DISSOLUTION CONTRAST AND SENSITIVITY OF A SCISSION RESIST

I. THE STATEMENT AND ITS SYMBOLS

1. On the resist. A polymer film is irradiated, which breaks main-chain links, and is then placed in a developer, which removes it from the surface downward at a rate R, a thickness per unit time. PMMA in a cold isopropanol–water developer is represented here by a model with three standing premises.

(P1) The molecules are linear chains. A scission turns one chain into two, and no new links form.

(P2) Exposure leaves the mass of the polymer unchanged, and every fragment counts as a molecule of the polymer.

(P3) The rate depends on the exposure through the number-average molar mass Mn alone, as

    R = B Mn^(−a).    (1)

The coefficient B and the exponent a are positive constants for a given developer composition and temperature. A subscript 0 marks the unexposed film, so that R₀ = B Mn₀^(−a). Each derivation adds one premise of its own about how scissions occur.

2. On what is to be shown. With D the dose and Gs the scission yield, the rate obeys

    R/R₀ = (1 + x)^a,    x = Gs Mn₀ D.    (2)

The dissolution contrast, defined as Γ = d ln R/d ln D, is

    Γ = a x/(1 + x).    (3)

The dose that makes the exposed film dissolve S times as fast as the unexposed film, with S > 1, is

    D_S = (S^(1/a) − 1)/(Gs Mn₀).    (4)

The dose D_S is taken as the measure of sensitivity: a smaller D_S means a more sensitive resist.

3. On the units hidden in x. The quantity x is added to 1 and must be a pure number. Here D is the absorbed energy per unit mass of polymer, in J/kg; Mn₀ is in kg/mol; and Gs is the amount of scissions per unit absorbed energy, in mol/J. If the yield is stated as a number G of scissions per reference energy E = 100 eV, then

    Gs = G/(N_A E),    (5)

where N_A is the Avogadro constant.

An electron exposure can be stated instead as an incident charge per unit area, Q. Let each incident electron deposit a mean energy ε per unit depth in a film of density ρ, and let e be the elementary charge. There are Q/e electrons per unit area, so the energy per unit volume is εQ/e and

    D = εQ/(eρ).    (6)

With ε and ρ constant, d ln D = d ln Q. The contrast is therefore the same for either measure of dose, while the sensitivity has to be converted by (6).

II. FIRST DERIVATION: COUNTING MOLECULES

4. On the premise of this route.

(P4) A dose D produces an amount Gs D of scissions per unit mass of polymer, with Gs independent of D.

The positions of the scissions are left open, as is the distribution of chain lengths.

5. On why the number average can be found by counting. Take a sample of mass W that contains amounts Nᵢ of chains with molar masses Mᵢ. By definition

    Mn = Σ Nᵢ Mᵢ / Σ Nᵢ = W/N,

where N is the total amount of chains. Thus 1/Mn is the amount of molecules per unit mass. By (P2) the numerator W is fixed, and the problem reduces to finding N after exposure.

6. On the count. A linear chain of j repeat units has j − 1 links between them, so for each molecule the number of units minus the number of links is 1. Add this over the sample. If U is the amount of repeat units and K the amount of intact links,

    N = U − K.    (7)

A scission leaves U unchanged and removes one link. It therefore adds one molecule, whether it falls in a long chain or a short one, near an end or in the middle, in an original chain or in a fragment. By (P4) the sample receives an amount Gs D W of scissions, so

    N = N₀ + Gs D W.

Division by W gives

    1/Mn = 1/Mn₀ + Gs D.    (8)

The quantity that is linear in dose is the reciprocal of Mn.

7. On the meaning of x. The amount of scissions divided by the amount of original chains is

    Gs D W/N₀ = Gs Mn₀ D = x.

So x is the mean number of scissions per original chain. Multiplying (8) by Mn₀ gives

    Mn = Mn₀/(1 + x),    (9)

which says that the mass of an original chain is shared, on average, among 1 + x pieces. The dose 1/(Gs Mn₀) gives one scission per original chain and halves Mn.

8. On the rate. Write (1) for the exposed and the unexposed film in the same developer and divide. The coefficient B cancels, and (9) gives

    R/R₀ = (Mn₀/Mn)^a = (1 + x)^a.

This is (2).

9. On the contrast. Take the logarithm, ln(R/R₀) = a ln(1 + x). Since x is proportional to D, the operator d/d ln D equals x d/dx, and

    Γ = x · a/(1 + x).

This is (3). The factor x/(1 + x) has a meaning in the count. The exposed sample has 2N₀(1 + x) chain ends, of which 2N₀x were made by scission. The contrast is therefore the exponent a multiplied by the fraction of all chain ends that the exposure has made.

The derivative dΓ/dx = a/(1 + x)² is positive. The contrast starts from zero with leading term ax, reaches a/2 at x = 1, and approaches a from below as x grows. The exponent a is the upper limit of the contrast and is reached at no finite dose.

10. On the dose. The function (1 + x)^a rises continuously from 1 without bound, so the condition R/R₀ = S has one positive root for each S > 1:

    x_S = S^(1/a) − 1.

Dividing by Gs Mn₀ gives (4). In terms of the count, the developer requires each original chain to become S^(1/a) pieces on average. One piece is there before exposure, and this is the origin of the −1.

III. SECOND DERIVATION: SOLVING FOR THE DISTRIBUTION OF FRAGMENTS

11. On the premise of this route. The count (7) and premise (P4) are set aside. A chain is treated as a continuous line, and position along it is measured by the molar mass between that position and one end.

(P5) During a dose increment dD, each element dM of each chain is cut with probability Gs dM dD, independently of all other elements and of earlier cuts.

The product Gs dM dD is a pure number in the units of note 3. Put s = Gs D, in mol/kg. Let n(M, s) dM be the amount of chains per unit mass of film with molar mass between M and M + dM. The initial distribution n₀(M) is arbitrary, provided that the integrals of n₀, M n₀ and M² n₀ are finite. The symbol ∫[p,q] denotes an integral from p to q.

12. On the rate equation and its factor 2. In a step ds, a chain of molar mass M is cut somewhere with probability M ds and leaves its size class. A chain of molar mass y > M feeds that class if it is cut at a distance between M and M + dM from either of its ends. There are two such elements, so the expected number of fragments that it supplies is 2 dM ds, whatever the value of y. Gain and loss together give

    ∂n/∂s = −M n(M, s) + 2 ∫[M,∞] n(y, s) dy.    (10)

13. On a transform that separates the sizes. Equation (10) couples each size to all larger ones. Define

    T(M, s) = ∫[M,∞] (y − M) n(y, s) dy.    (11)

Let a prime denote ∂/∂M. The integrand vanishes at the lower limit, so

    T′ = −∫[M,∞] n(y, s) dy,    T″ = n.

The distribution can thus be recovered from T. At M = 0, T is the first moment of n and −T′ is the zeroth moment. Their ratio is the number average:

    Mn = −T(0, s)/T′(0, s).    (12)

Now differentiate (11) with respect to s and insert (10). With z as the variable of integration, the loss term contributes

    −∫[M,∞] z (z − M) n(z, s) dz.

The gain term is a double integral over M < y < z. Its integrand is not negative, so the order of integration may be exchanged:

    ∫[M,∞] n(z, s) ( ∫[M,z] 2(y − M) dy ) dz = ∫[M,∞] (z − M)² n(z, s) dz.

In the sum of the two contributions, n(z, s) is multiplied by

    (z − M)² − z(z − M) = −M(z − M).

The remaining integral is T itself, and therefore

    ∂T/∂s = −M T,    T(M, s) = T₀(M) exp(−sM).    (13)

The solution can be read directly. A chain of molar mass y offers a range y − M of starting points for an unbroken stretch of molar mass M, so T measures the supply of such stretches. By (P5) each of them escapes cutting with probability exp(−sM).

14. On the distribution itself. Two differentiations of (13) give n = (T₀″ − 2sT₀′ + s²T₀) exp(−sM), that is,

    n(M, s) = exp(−sM) ( n₀(M) + ∫[M,∞] (2s + s²(y − M)) n₀(y) dy ).    (14)

The term n₀ describes chains that have escaped cutting. The term in 2s describes pieces bounded by one original end and one cut. The term in s² describes pieces bounded by two cuts. At M = 0, (13) gives T(0, s) = T₀(0) = 1: the first moment, which is the mass of polymer per unit mass of film, is conserved as (P2) requires.

15. On the mean of this distribution. By (12), 1/Mn is the value of −(ln T)′ at M = 0. By (13), ln T = ln T₀ − sM. Hence

    1/Mn = 1/Mn₀ + s,    dMn/ds = −Mn².    (15)

The initial distribution enters through the logarithmic slope of T₀ at the origin, which is −1/Mn₀. All its other features have dropped out.

16. On the contrast, from the differential law. Equations (1) and (15) give

    d ln R/ds = −a d ln Mn/ds = a Mn.    (16)

Since s is proportional to D, the contrast is s times this derivative:

    Γ = a s Mn = a s Mn₀/(1 + s Mn₀).

With s Mn₀ = x this is (3). The form Γ = a Gs D Mn also shows that the contrast at any dose is fixed by the number average that the film has at that dose.

17. On the dose and the rate, by quadrature. Put w = ln(R/R₀). By (1), Mn = Mn₀ exp(−w/a), and (16) becomes an equation with separated variables:

    ds = exp(w/a) dw/(a Mn₀).

The unexposed film has s = 0 and w = 0, and the rate ratio S is reached at w = ln S. Integration gives

    Gs D_S = ∫[0,ln S] exp(w/a) dw/(a Mn₀) = (S^(1/a) − 1)/Mn₀.

This is (4). It holds for every S > 1, so it can be solved for S = R/R₀ at a given dose, with the result R/R₀ = (1 + Gs Mn₀ D)^a. This is (2).

18. On seeing the 1 + x pieces one kind at a time. Let all original chains have the same molar mass M₀, so that Mn₀ = M₀ and x = sM₀. Integrating the three terms of (14) over M gives, per original chain,

    uncut chains:     exp(−x),
    end pieces:       ∫[0,M₀] 2s exp(−sM) dM = 2(1 − exp(−x)),
    interior pieces:  ∫[0,M₀] s²(M₀ − M) exp(−sM) dM = x − 1 + exp(−x).

Each population is a nonlinear function of dose. In their sum the exponentials cancel and leave 1 + x, the number that note 7 obtained without knowing the size of any fragment.

IV. WHAT EACH ROUTE ASSUMES

19. On the counting route. It uses (P1), (P2) and (P4) to reach (8), and (P3) to pass from (8) to the rate. It makes no assumption of randomness, independence or equal strength of links. Scissions may cluster or prefer chain ends, and (2) to (4) still hold as long as their total is proportional to the dose.

In return the count leaves the other averages undetermined. Define the weight average as Mw = Σ Nᵢ Mᵢ² / Σ Nᵢ Mᵢ. Cut every chain of a uniform sample once in the middle, and Mn = Mw = M₀/2. Cut every chain once at a quarter of its length instead, and Mn is again M₀/2, while Mw = (1/16 + 9/16)M₀ = 5M₀/8. Both samples have x = 1 and, by (P3), the same rate.

20. On the distribution route. It uses (P1), (P2) and (P5), the continuous description of a chain, and the finite moments of note 11; (P3) again enters at the last stage. Premise (P5) implies (P4), because the amount of cuts per unit mass in a step dD is Gs dD times the first moment of n, and that moment is 1. The converse fails, as the prescribed cuts of note 19 show. The second route therefore rests on the stronger premise.

In return it determines the whole distribution. Integrating (11) over M gives half the second moment of n, so

    Mw = 2 ∫[0,∞] T(M, s) dM / T(0, s).    (17)

For an exponential initial distribution, T₀ = exp(−M/Mn₀). By (13) the distribution stays exponential, and (17) gives Mw = 2Mn at every dose. For the uniform sample, T₀ = 1 − M/M₀ below M₀ and zero above, and (17) gives

    Mw/M₀ = 2(x − 1 + exp(−x))/x² = 1 − x/3 + …

21. On the premise that both routes share. Neither route derives the rate law (1), and the choice of average in it matters. If the rate were proportional to Mw^(−a), the exponential sample would still obey (2) to (4), since its Mw is proportional to Mn. The uniform sample would have a contrast with leading term ax/3 in place of ax.

If the rate is some other positive, differentiable function of Mn, the chain rule and (9) give

    Γ = (−d ln R/d ln Mn) · x/(1 + x).

Equation (3) then survives with a replaced by the local exponent at the exposed value of Mn. Equations (2) and (4) require that exponent to be constant between Mn₀ and the exposed value.

22. On the finite supply of links. Premise (P4) keeps the yield constant although links are used up, and (P5) lets a cut fall anywhere on a continuous line. To size the effect, let the repeat unit have molar mass m, and let each intact link break independently with probability Gs m dD. A link is then broken after the dose D with probability 1 − exp(−u), where u = Gs m D = x m/Mn₀. An original chain has Mn₀/m − 1 links on average, so the mean number of scissions per original chain becomes

    x̃ = (Mn₀/m − 1)(1 − exp(−u)).

The count (7) still applies, and (9) holds with x̃ in place of x. Introduce

    φ(u) = (1 − exp(−u))/u = ∫[0,1] exp(−uz) dz.    (18)

The integral shows that φ decreases from φ(0) = 1. Since exp(−uz) > 1 − uz for positive uz, it also shows that φ(u) > 1 − u/2 for u > 0. Now x̃/x = (1 − m/Mn₀) φ(u), and hence

    0 < 1 − x̃/x < m/Mn₀ + u/2 < m(1 + x)/Mn₀.    (19)

By (9) the last member is m/Mn. The relative error in x is thus smaller than the reciprocal of the number of repeat units in the mean fragment.

23. On relaxing the ban on new links. Equation (7) holds for branched molecules too, provided that they contain no rings, because a tree of j units has j − 1 links. Let crosslinks form with a constant yield Gx, in mol/J, and let none of them close a ring. Each adds one to the number of links, so (8) holds with Gs − Gx in place of Gs. If Gs > Gx and (P3) is retained for the branched molecules, the same replacement carries over to (2) to (4). Equation (10) contains no term for the joining of molecules, so this extension belongs to the counting route.

V. FROM THE RATE TO THE DEVELOPED FILM

24. On what fixes S. Add the premise that the dose is uniform through a film of initial thickness h₀ and that the rate (1) holds at all depths from the start of development. After a time t the remaining thickness is h = h₀ − Rt, until it reaches zero. The film just clears at the dose for which Rt = h₀. The rate ratio at that dose is

    S = h₀/(R₀t).    (20)

In the same time the unexposed film loses R₀t = h₀/S. To demand a ratio S is therefore to allow the loss of a fraction 1/S of the unexposed film, and D_S is the clearing dose under that condition.

25. On the slope of the thickness curve. Below the clearing dose, h/h₀ = 1 − (1 + x)^a/S, and

    −d(h/h₀)/d ln D = (Rt/h₀) Γ.

As the dose approaches D_S from below, Rt/h₀ tends to 1. The magnitude of the slope then equals the dissolution contrast at x_S:

    Γ_S = a(1 − S^(−1/a)).    (21)

If the thickness contrast γ is defined as the magnitude of the slope of h/h₀ against log₁₀ D at clearing, then γ = Γ_S ln 10.

Equation (21) contains neither Gs nor Mn₀ nor B. At a fixed ratio S, a higher scission yield lowers the dose and leaves the contrast at clearing unchanged. With (18), the same equation reads Γ_S = φ(v) ln S, where v = (ln S)/a. So Γ_S rises with a, stays below both a and ln S, and tends to ln S as a grows without bound. By (4), D_S falls as a rises at fixed S, Gs and Mn₀.

The remaining thickness h/h₀ is plotted against the dose for the assumed exponents a = 2, 3 and 6, with S = 1000 and with the assumed Mn₀ = 100 kg/mol and G = 1 of note 28. Each curve reaches zero at its clearing dose D_S, which falls from 2950 kJ/kg at the smallest exponent to 209 kJ/kg at the largest. The curves also meet the axis more steeply as a rises, with Γ_S growing from 1.94 to 4.10, so at fixed S a larger exponent improves both sensitivity and contrast.

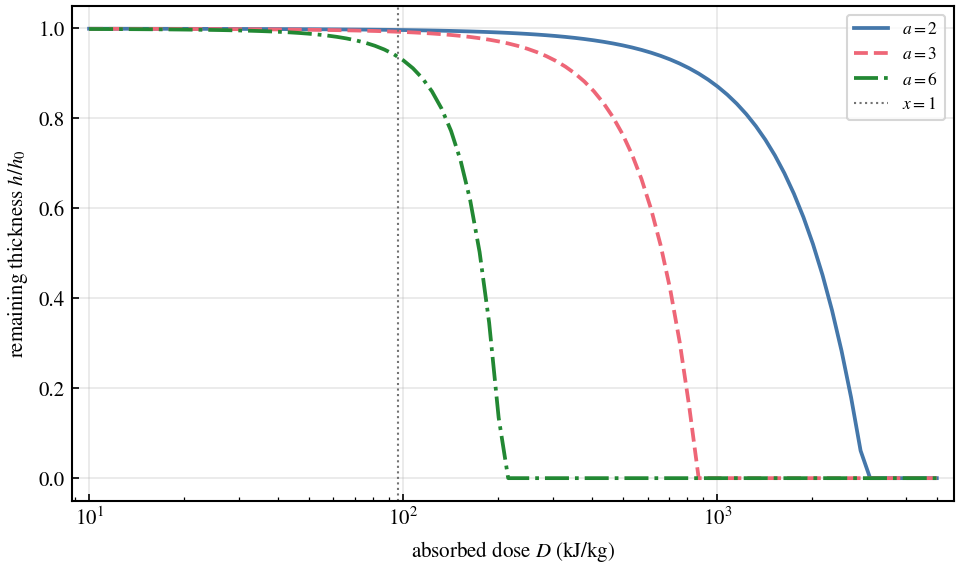

26. On whether longer chains are more sensitive. The answer depends on what is held fixed. At fixed S, (4) makes the dose inversely proportional to Mn₀. But R₀ is proportional to Mn₀^(−a), so by (20) the development time grows as Mn₀^a.

At fixed t, clearing requires the number average to fall to Mc = (Bt/h₀)^(1/a), which does not depend on Mn₀. For Mn₀ > Mc, equations (8) and (21) give

    D_S = (1/Mc − 1/Mn₀)/Gs,    Γ_S = a(1 − Mc/Mn₀).    (22)

Longer chains now need a larger dose, which tends to 1/(Gs Mc). They also give a higher contrast and a smaller loss of unexposed film, since S = (Mn₀/Mc)^a.

27. On the temperature of the developer. In this model the temperature and composition of the developer act through B and a. Suppose that cooling lowers B and leaves a unchanged. At fixed S, the dose (4) and the contrast (21) stay the same, and the development takes longer. At fixed t, Mc falls, so by (22) the dose and the contrast both rise. A change of contrast at fixed S requires a change of a.

28. On the sizes in a model resist. Assume Mn₀ = 100 kg/mol, m = 0.1 kg/mol, G = 1, a = 3, R₀ = 0.002 nm/s, ρ = 1200 kg/m³ and ε = 1 eV/nm. These are assumed parameters, and the results belong to the model and are not data for PMMA. Take a film with h₀ = 100 nm and demand S = 1000.

Equation (5) gives Gs = 1.04 × 10⁻⁷ mol/J, so one scission per original chain takes 96.5 kJ/kg. Clearing needs x_S = 9 scissions per original chain, which brings the number average down to 10 kg/mol. The clearing dose is D_S = 868 kJ/kg, or by (6) a charge per area of 104 µC/cm². The development time is 50 s, during which the unexposed film loses 0.100 nm. The contrast at clearing is Γ_S = 2.70, which corresponds to γ = 6.22. The finite supply of links lowers x by 0.55 %, within the bound m/Mn = 1.0 % of (19).

With S, Gs and Mn₀ unchanged, two other assumed exponents give the following comparison, in which every contrast lies below ln S = 6.91.

    a = 2:  x_S = 30.6,  D_S = 2950 kJ/kg,  Γ_S = 1.94
    a = 3:  x_S = 9,  D_S = 868 kJ/kg,  Γ_S = 2.70
    a = 6:  x_S = 2.16,  D_S = 209 kJ/kg,  Γ_S = 4.10

Return to a = 3 and double Mn₀. At fixed S the dose falls to 434 kJ/kg, and the development time rises to 400 s. At fixed time the dose rises to 917 kJ/kg, and the contrast rises to 2.85.

Finally, keep the original Mn₀ and the original development time, and let a colder developer be modelled by halving B. The rate ratio at clearing doubles, the clearing dose rises to 1120 kJ/kg, and the contrast rises to 2.76.